# Two sensors, one missing number each

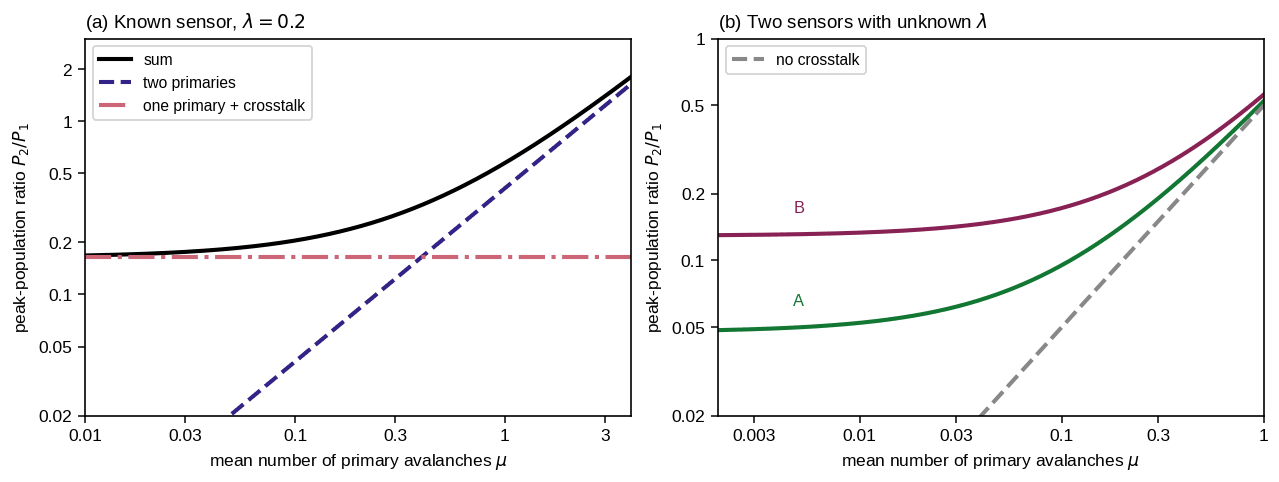

A silicon photomultiplier is an array of small avalanche cells. A weak light pulse starts a Poisson-distributed number of primary avalanches with mean $\mu$. Each avalanche, primary or secondary, may then set off others by optical crosstalk: it directly triggers a Poisson-distributed number with mean $\lambda$. $P_1$ and $P_2$ are the probabilities of counting exactly one and exactly two avalanches in total.

The curves are calculated from this branching model, which leaves out dark counts, afterpulses and the finite number of cells. Panel (a) splits the ratio $P_2/P_1$ into its two contributions for a sensor with known $\lambda$. Panel (b) shows only the totals for sensors A and B.

**1.** Read the level of curve B at the left edge of panel (b). Find every positive $\lambda$ that could produce this level.

**2.** Use another feature of curve B to decide which value is right. Then find $\lambda$ for sensor A from the same feature.

**3.** At the right edge of panel (b), both coloured curves close in on the grey line. Continue all three to larger $\mu$. Do A and B stay above the grey line? Support your answer with a reading from panel (a).

## Worked solution

**The ratio.** A count of one needs one primary that triggers nothing, and "triggers nothing" has probability $e^{-\lambda}$. A count of two can arise in two ways:

- Two primaries, both of which trigger nothing. Relative to $P_1$, this contributes $\frac{\mu}{2}e^{-\lambda}$.
- One primary that triggers exactly one avalanche, which itself triggers nothing. Relative to $P_1$, this contributes $\lambda e^{-\lambda}$.

Therefore

$$\frac{P_2}{P_1}=\left(\frac{\mu}{2}+\lambda\right)e^{-\lambda}.$$

The first term is the rising dashed line in panel (a), and the second is the horizontal one.

**1. The level.** At the left edge of panel (b), $\mu/2$ is only 0.001, so the height is practically $\lambda e^{-\lambda}$. Curve B starts at about 0.13. Writing the condition as $\lambda=0.13\,e^{\lambda}$ and iterating from 0.13 gives 0.148, 0.151, 0.151: one solution is $\lambda\approx0.15$.

There is a second. The function $\lambda e^{-\lambda}$ rises to a maximum at $\lambda=1$ and then falls, so it passes 0.13 again, at $\lambda\approx3.2$. In such a sensor, crosstalk would be so strong that nearly every cluster would grow beyond two avalanches. Only about 4% would stop at one and 0.5% at two, but the ratio of these small fractions is again 0.13. The level alone can't separate the two cases.

**2. The bend.** Look for the point where the curve has climbed to twice its starting level. There the two contributions are equal, so $\mu/2=\lambda$, and the factor $e^{-\lambda}$ has dropped out:

$$\lambda=\tfrac12\,\mu_{\text{double}}.$$

Panel (a) lets you test this rule. Find where its two broken lines cross and halve the $\mu$ you read there; the result should be the $\lambda$ in the panel's title.

For B, twice the starting level is 0.26, which the curve reaches near $\mu=0.3$. This gives $\lambda\approx0.15$. The other candidate would have kept the curve below its doubling point until $\mu\approx6.4$, so it would look almost flat across most of the panel. The bend rules it out.

For A, take the height at the left edge, double it, and follow the green curve up to that height. It gets there close to $\mu=0.1$, so $\lambda\approx0.05$.

The two methods respond differently to errors. If every plotted ratio were wrong by the same factor, the whole curve would shift vertically on the logarithmic axis, and $\mu_{\text{double}}$ would not change. If instead the $\mu$ scale were wrong by a constant factor, the bend would mislead, but the plateau would keep its height. Agreement between level and bend therefore checks both scales.

**3. Beyond the right edge.** The curves do not stay above the grey line. Without crosstalk the ratio is $\mu/2$. Setting the two expressions equal gives

$$\left(\frac{\mu}{2}+\lambda\right)e^{-\lambda}=\frac{\mu}{2}
\quad\Longrightarrow\quad
\mu=\frac{2\lambda}{e^{\lambda}-1}.$$

For A this is $0.10/0.0513\approx1.95$, and for B it is $0.30/0.1618\approx1.85$. Both crossings lie just outside the panel, and beyond them crosstalk *lowers* $P_2/P_1$.

Panel (a) reaches far enough to show the effect. At its right edge $\mu=4$, so a sensor without crosstalk would have a ratio of 2. Read the end of the black curve: it lies below that value.

The cause is the competition between gain and loss. Crosstalk turns some single avalanches into doubles, but it also promotes doubles to higher counts. Two primaries must both trigger nothing if the count is to remain two, whereas a single one has only itself to keep quiet. In bright light, where most doubles are pairs of primaries, this loss wins.

Near $\mu=2$ gain and loss almost cancel. For sensor B the ratio there is $1.15\,e^{-0.15}\approx0.99$, against exactly 1 without any crosstalk. A ratio that measures $\lambda$ directly in dim light is nearly blind to it at two primaries per pulse.